# Limiting current of zinc sulfate with sodium sulfate: a wrong attempt and its repair

The first derivation below is **wrong**. It holds the sodium ion at its bulk concentration across the diffusion film, and it overestimates the limiting current. It reproduces both end values of the correct result, so a check of the limits does not expose it, but a check of the fluxes does. Equations of the wrong attempt carry the letter W.

## Premises and conventions

I take a planar cathode at $y=0$ and a stagnant film $0\le y\le\delta$. At $y=\delta$ the solution has its bulk composition. The indices 1, 2 and 3 denote Zn²⁺, Na⁺ and SO₄²⁻, with charge numbers $z_1=2$, $z_2=1$ and $z_3=-2$. The bulk contains ZnSO₄ at concentration $a$ and Na₂SO₄ at concentration $b>0$, so

$$c_1(\delta)=a,\qquad c_2(\delta)=2b,\qquad c_3(\delta)=a+b .$$

I describe the composition by the ratio of the charge on zinc to the charge on sodium in the bulk,

$$x=\frac{2c_1(\delta)}{c_2(\delta)}=\frac{a}{b}.$$

The model rests on the following premises, which are also the range of validity of the mended result.

- Both salts are fully dissociated. There are no ion pairs, and the ions of water are left out.
- The solution is ideal and isothermal. Each ion has a constant diffusion coefficient $D_k>0$, and its mobility follows from the Nernst–Einstein relation.
- The state is steady, there is no flow in the film, and $\delta$ is a fixed length that does not depend on composition or current.
- The film is electroneutral. The plane $y=0$ lies on the solution side of the double layer, which I do not resolve.
- Zinc deposition, with two electrons per ion, is the sole electrode reaction. The limiting current is the current at which $c_1(0)=0$.

Let $\phi$ be the electric potential in the solution, with its zero at $y=\delta$, and let $\psi=F\phi/RT$, where $F$ is the Faraday constant, $R$ the gas constant and $T$ the temperature. A prime means $d/dy$. The Nernst–Planck flux, counted positive away from the cathode, is

$$N_k=-D_k\left(c_k'+z_kc_k\psi'\right), \tag{1}$$

and electroneutrality reads

$$2c_1+c_2=2c_3 . \tag{2}$$

In a steady state each flux is independent of $y$ and therefore equals its value at the cathode. Sodium and sulfate do not react there, so

$$N_1=-J,\qquad N_2=0,\qquad N_3=0, \tag{3}$$

where $J>0$ is the rate of deposition per unit area. I count the cathodic current density $i=2FJ$ as positive. If zinc moved by diffusion alone, its profile would be linear and its limiting current density would be

$$i_{\rm diff}=\frac{2FD_1a}{\delta}. \tag{4}$$

The quantity I want is the ratio $r=i_{\rm lim}/i_{\rm diff}$, which equals $J\delta/(D_1a)$ at the limit.

For numbers I use a bath with 20 mol/m³ of ZnSO₄ and 10 mol/m³ of Na₂SO₄ at 298 K, so that $x$ is 2.0. I assume a film thickness of 0.1 mm and diffusion coefficients of 7.0 × 10⁻¹⁰ m²/s for zinc and 1.3 × 10⁻⁹ m²/s for sodium. These three are round model parameters, and the currents that follow from them belong to the model. Equation (4) gives a diffusion current density of 27.0 A/m².

## The wrong attempt

Sodium takes no part in the electrode reaction, so I treat it as a uniform background:

$$c_2(y)=2b . \tag{W1}$$

Electroneutrality then ties sulfate to zinc, $c_3=c_1+b$. The sulfate flux vanishes, which by (1) means $c_3'=2c_3\psi'$. This fixes the potential gradient in terms of the zinc profile:

$$\psi'=\frac{c_1'}{2(c_1+b)} . \tag{W2}$$

I insert this in the zinc flux and obtain

$$J=D_1\left(c_1'+2c_1\psi'\right)=D_1\,\frac{2c_1+b}{c_1+b}\,c_1' . \tag{W3}$$

Since $J$ is constant, I can integrate across the film, with $c_1$ running from 0 at the cathode to $a$ at the outer edge:

$$\frac{J\delta}{D_1}=\int_0^a\left(2-\frac{b}{c_1+b}\right)dc_1=2a-b\ln\left(1+\frac ab\right).$$

Division by $a$ gives the wrong answer,

$$r_{\rm w}=2-\frac{\ln(1+x)}{x}. \tag{W4}$$

Integrating (W2) gives the potential at the cathode that goes with it,

$$\psi_{\rm w}(0)=-\tfrac12\ln(1+x). \tag{W5}$$

For my bath (W4) gives a ratio of 1.451 and a limiting current density of 39.2 A/m².

Next I check the limits. With a large excess of Na₂SO₄, $x\to0$, the potential drop vanishes and $r_{\rm w}\to1$, the value for diffusion alone. With vanishing Na₂SO₄, $x\to\infty$, I find $r_{\rm w}\to2$. That too is the right value: in pure ZnSO₄ electroneutrality gives $c_1=c_3$, the vanishing sulfate flux gives $2c_1\psi'=c_1'$, and so $J=2D_1c_1'$. The wrong formula passes both checks.

## The symptom

### Sodium flows into the cathode

The attempt used the conditions on $N_1$ and $N_3$ in (3), but it made no use of $N_2=0$. I therefore put its solution back into (1) and compute the sodium flux. Eliminating $c_1'$ between (W2) and (W3) gives

$$\psi'=\frac{J}{2D_1(2c_1+b)} .$$

A uniform sodium concentration has no diffusion flux, so the migration term stands unopposed:

$$-N_2=2bD_2\psi'=\frac{D_2}{D_1}\,\frac{b}{2c_1+b}\,J . \tag{W6}$$

At the cathode, where $c_1=0$, this becomes

$$-N_2(0)=\frac{D_2}{D_1}\,J .$$

My solution sends sodium into an electrode that by premise does not consume it. The concentration $b$ has cancelled, so no excess of supporting salt reduces this flux relative to that of zinc. More sodium weakens the field at the cathode, but it supplies proportionally more ions for the field to move.

With the assumed diffusion coefficients, 1.86 sodium ions arrive for each zinc ion deposited. They carry a current density of 36.4 A/m², beside the 39.2 A/m² that I attributed to zinc.

The spurious flux is not constant across the film either. At the outer edge, where $c_1=a$, (W6) is smaller than at the cathode by the factor $1/(1+2x)$, and it corresponds to 7.28 A/m². A flux that varies with $y$ changes the local concentration in time. The uniform sodium profile is therefore not a steady state in the field that I calculated from it.

### One profile gives two currents

There is a second form of the symptom, which needs no value of $D_2$. I divide each flux (1) by its diffusion coefficient and add the three. The migration terms sum to $\psi'\sum_k z_kc_k$, which vanishes by (2). With the total ion concentration $C=c_1+c_2+c_3$, what remains is

$$-\sum_k\frac{N_k}{D_k}=C' . \tag{5}$$

Any solution that obeys (3) must then satisfy the sum rule

$$\frac{J\delta}{D_1}=C(\delta)-C(0). \tag{6}$$

In the attempt $C=2c_1+3b$, so the right side of (6) is $2a$ at the limit. The sum rule thus returns $r=2$ for every composition, whereas (W4), obtained from the same profiles, is less than 2 for every finite $x$. For my bath the two values are 2 and 1.451. A solution of (1) to (3) cannot give both.

The gap between them is the spurious sodium flux. From (W6) and (W5),

$$\int_0^\delta\frac{-N_2}{D_2}\,dy=2b\left[\psi(\delta)-\psi_{\rm w}(0)\right]=b\ln(1+x),$$

which is $a(2-r_{\rm w})$. The two symptoms have one cause.

## The faulty line

The fault is (W1); the steps after it follow correctly from it. That sodium does not react means that its **flux** is zero. I replaced this by the statement that its **gradient** is zero. According to (1), zero flux requires

$$c_2'=-c_2\psi' . \tag{7}$$

The field that draws zinc towards the cathode also draws sodium. Sodium cannot leave there, so it is enriched until its diffusion back into the bulk cancels its migration. I applied this balance to sulfate and withheld it from sodium.

The two statements can hold together in one case alone. If $c_2'=0$ and (7) are both true, then $\psi'=0$. The vanishing sulfate flux then makes $c_3$ uniform, electroneutrality makes $c_1$ uniform, and $J=0$. So (W1) agrees with the premises at zero current and at no other. A small sodium diffusion coefficient does not rescue it, because $D_2$ cancels from the condition $N_2=0$.

To see which term went missing, I differentiate (2) and use (7) together with $c_3'=2c_3\psi'$:

$$2c_1'=2c_3'-c_2'=(4c_3+c_2)\,\psi' . \tag{8}$$

Equation (W2) is this relation with $c_2$ struck out of the bracket. The two terms describe the two ways in which the solution makes up for the positive charge lost with the zinc: sulfate withdraws, and sodium moves in. Sodium supplies the fraction $c_2/(4c_3+c_2)$. In a large excess of Na₂SO₄, where $c_2\to2b$ and $c_3\to b$ in relative terms, this fraction tends to $1/3$. By freezing sodium I made sulfate do all of the compensation, and for a given zinc gradient and sulfate concentration that takes a stronger field.

## The mended derivation

I now impose zero flux on both ions that do not react. Integrating (7) and $c_3'=2c_3\psi'$ from the outer edge, where $\psi=0$, gives two Boltzmann distributions:

$$c_2=2b\,e^{-\psi},\qquad c_3=(a+b)\,e^{2\psi}. \tag{9}$$

Electroneutrality then gives zinc as a function of the potential,

$$c_1=(a+b)\,e^{2\psi}-b\,e^{-\psi}. \tag{10}$$

I substitute this in the zinc flux:

$$\frac{J}{D_1}=c_1'+2c_1\psi'=\left[4(a+b)\,e^{2\psi}-b\,e^{-\psi}\right]\psi' . \tag{11}$$

The bracket equals $4c_1+\tfrac32c_2$, which is positive wherever the concentrations are physical. For $J>0$ the potential therefore rises monotonically from the cathode to the bulk, and $\psi<0$ inside the film. By (9), sodium is enriched and sulfate is depleted at every point inside it.

The right side of (11) is the derivative of

$$C=2(a+b)\,e^{2\psi}+b\,e^{-\psi}, \tag{12}$$

and adding (9) and (10) shows that this is the total concentration. Thus $C$ is linear in $y$, and the sum rule (6) is satisfied. The direct integration and the sum rule now give the same current.

Because $dC/d\psi$ is positive, (6) shows that the current grows as $\psi(0)$ becomes more negative. By (10) the zinc concentration at the cathode falls at the same time. The largest current compatible with $c_1(0)\ge0$ is reached at $c_1(0)=0$, where

$$e^{-3\psi(0)}=\frac{a+b}{b}=1+x,\qquad \psi(0)=-\tfrac13\ln(1+x). \tag{13}$$

The concentrations of sodium and sulfate at the cathode are then

$$c_2(0)=2b\,(1+x)^{1/3},\qquad c_3(0)=b\,(1+x)^{1/3}. \tag{14}$$

Hence $C(0)=3b(1+x)^{1/3}$, while $C(\delta)=2a+3b$. Equation (6) becomes

$$\frac{J\delta}{D_1}=2a+3b\left[1-(1+x)^{1/3}\right],$$

and division by $a$ gives the result:

$$\boxed{\;r=\frac{i_{\rm lim}}{i_{\rm diff}}=2+\frac3x\left[1-(1+x)^{1/3}\right]\;} \tag{15}$$

No diffusion coefficient appears in this ratio, and the derivation used no property of the ions other than their charges. Under the same premises it holds for any divalent metal sulfate with a monovalent supporting cation, with $x$ equal to twice the bulk concentration of the metal ion divided by that of the supporting cation.

To find how $r$ depends on composition, I write (15) as an integral:

$$r=2-\int_0^1(1+xt)^{-2/3}\,dt . \tag{16}$$

The integrand decreases with $x$ for each $t>0$. The integral tends to 1 as $x\to0$ and to 0 as $x\to\infty$. The ratio therefore falls monotonically from 2 to 1 as Na₂SO₄ is added at fixed zinc concentration.

The role of the enrichment is plainest if I use (2) to write $C=2c_1+\tfrac32c_2$. At the limiting current the sum rule then reads

$$r=2-\frac{3}{2}\,\frac{c_2(0)-2b}{a}. \tag{17}$$

The whole fall of $r$ below 2 is measured by the excess of sodium at the cathode. For small $x$, (14) gives a relative excess of $x/3$ to first order, which vanishes as salt is added and makes (W1) look harmless. The absolute excess $c_2(0)-2b$, however, tends to $2a/3$. It is of the same order as the zinc concentration, and it is with the zinc concentration that (17) compares it.

## The size of the error

### For any composition

The wrong ratio has an integral form like (16), with a different exponent:

$$r_{\rm w}=2-\int_0^1(1+xt)^{-1}\,dt .$$

For $x>0$ and $t>0$ the quantity $(1+xt)^{-1}$ is smaller than $(1+xt)^{-2/3}$. The attempt therefore overestimates the current at every finite $x>0$, by

$$r_{\rm w}-r=\frac{3\left[(1+x)^{1/3}-1\right]-\ln(1+x)}{x}>0 . \tag{18}$$

This difference vanishes at both ends of the range, which is why my check of the limits was blind to it. As $x\to\infty$ there is no sodium left to be mistreated. As $x\to0$ the potential drop vanishes, so an error in it no longer affects the zinc flux.

A gap opens between the wrong and the mended curve at intermediate compositions, although both tend to 1 in a large excess of Na₂SO₄ and to 2 in pure ZnSO₄. I plot the two ratios (W4) and (15), which depend on $x$ alone, on a logarithmic axis of $x$. My bath, marked at $x$ = 2.0, lies well inside the gap, with 1.451 for $r_{\rm w}$ against 1.337 for $r$.

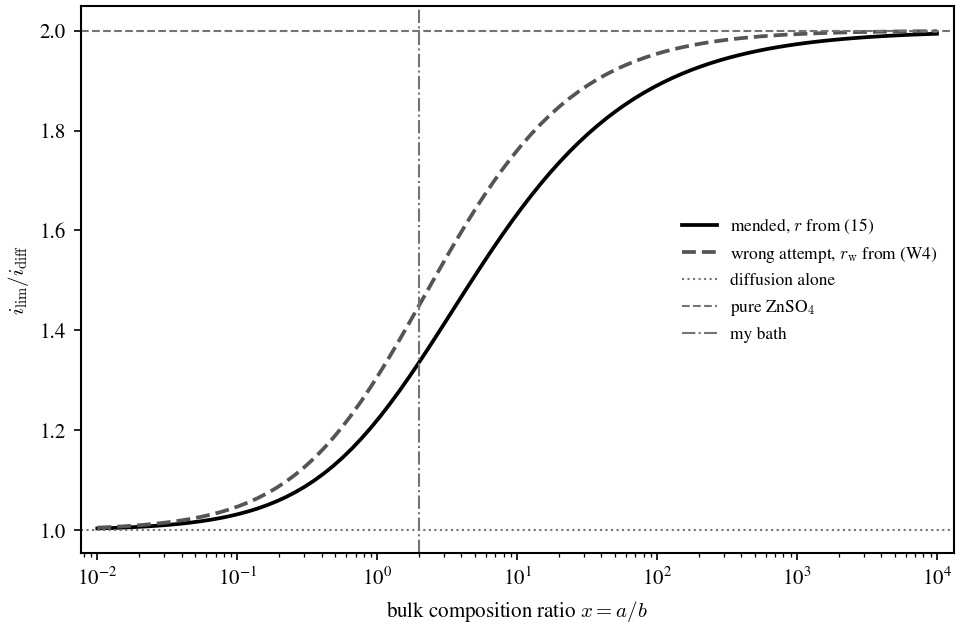

The potential drop itself is wrong by a fixed factor. Comparing (W5) with (13), I find that the attempt makes it $3/2$ times too large at every composition. The same factor appears in the expansions for small $x$:

$$r=1+\frac x3-\frac{5x^2}{27}+O(x^3),\qquad r_{\rm w}=1+\frac x2-\frac{x^2}{3}+O(x^3). \tag{19}$$

In a well supported bath the relative error of the current, $r_{\rm w}/r-1$, is $x/6$ to first order. The migration correction $r-1$, which is what the calculation sets out to find, is overestimated by a factor that tends to $3/2$.

| $x$ | $r$, mended | $r_{\rm w}$, wrong | Error of the current (%) | $(r_{\rm w}-1)/(r-1)$ | $c_2(0)/2b$, mended |
|---|---|---|---|---|---|
| 0.01 | 1.0033 | 1.0050 | 0.165 | 1.50 | 1.003 |
| 0.1 | 1.0316 | 1.0469 | 1.48 | 1.48 | 1.032 |
| 1 | 1.2202 | 1.3069 | 7.10 | 1.39 | 1.260 |
| 10 | 1.6328 | 1.7602 | 7.80 | 1.20 | 2.224 |
| 100 | 1.8903 | 1.9538 | 3.36 | 1.07 | 4.657 |

A numerical search over the range of this table puts the largest relative error of the current, 8.89 %, at a composition ratio $x$ of 3.4.

### For the ZnSO₄ and Na₂SO₄ bath

With 20 mol/m³ of ZnSO₄, 10 mol/m³ of Na₂SO₄ and the assumed film thickness and zinc diffusion coefficient, the two calculations compare as follows at the limiting current.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Sodium at the cathode (mol/m³) | 20 | 28.8 |
| Sulfate at the cathode (mol/m³) | 10.0 | 14.4 |
| Potential drop across the film (mV) | 14.1 | 9.40 |
| Sodium current density at the cathode (A/m²) | 36.4 | 0 |
| $i_{\rm lim}/i_{\rm diff}$ | 1.451 | 1.337 |
| $i_{\rm lim}$ (A/m²) | 39.2 | 36.1 |
| $i_{\rm lim}-i_{\rm diff}$ (A/m²) | 12.2 | 9.09 |

The sodium that I held fixed is in fact enriched by 44.2 % at the cathode. To follow it into the film I set $C$ in (12) equal to the mean of its two end values and solve for $\psi$. This gives the potential halfway across, where (9) shows that the enrichment is still 15.3 %.

The slip raises the limiting current by 8.53 % and the migration correction by 33.9 %. These percentages depend on $x$ alone, so they are independent of the assumed $D_1$, $D_2$ and $\delta$. If I used (W4) to extract $D_1$ from a limiting current at known $\delta$, I would obtain the true value multiplied by $r/r_{\rm w}$, which is too low by 7.86 %.

The error is larger when I invert the formula to choose the amount of supporting salt. Suppose that I want the limiting current to exceed $i_{\rm diff}$ by no more than 5 % at the same zinc concentration. Equation (W4) requires $x$ to be at most 0.107, which means at least 187 mol/m³ of Na₂SO₄. Equation (15) allows $x$ up to 0.163, so 122 mol/m³ is enough. Holding sodium at its bulk concentration makes me call for 53 % more supporting salt than the model needs.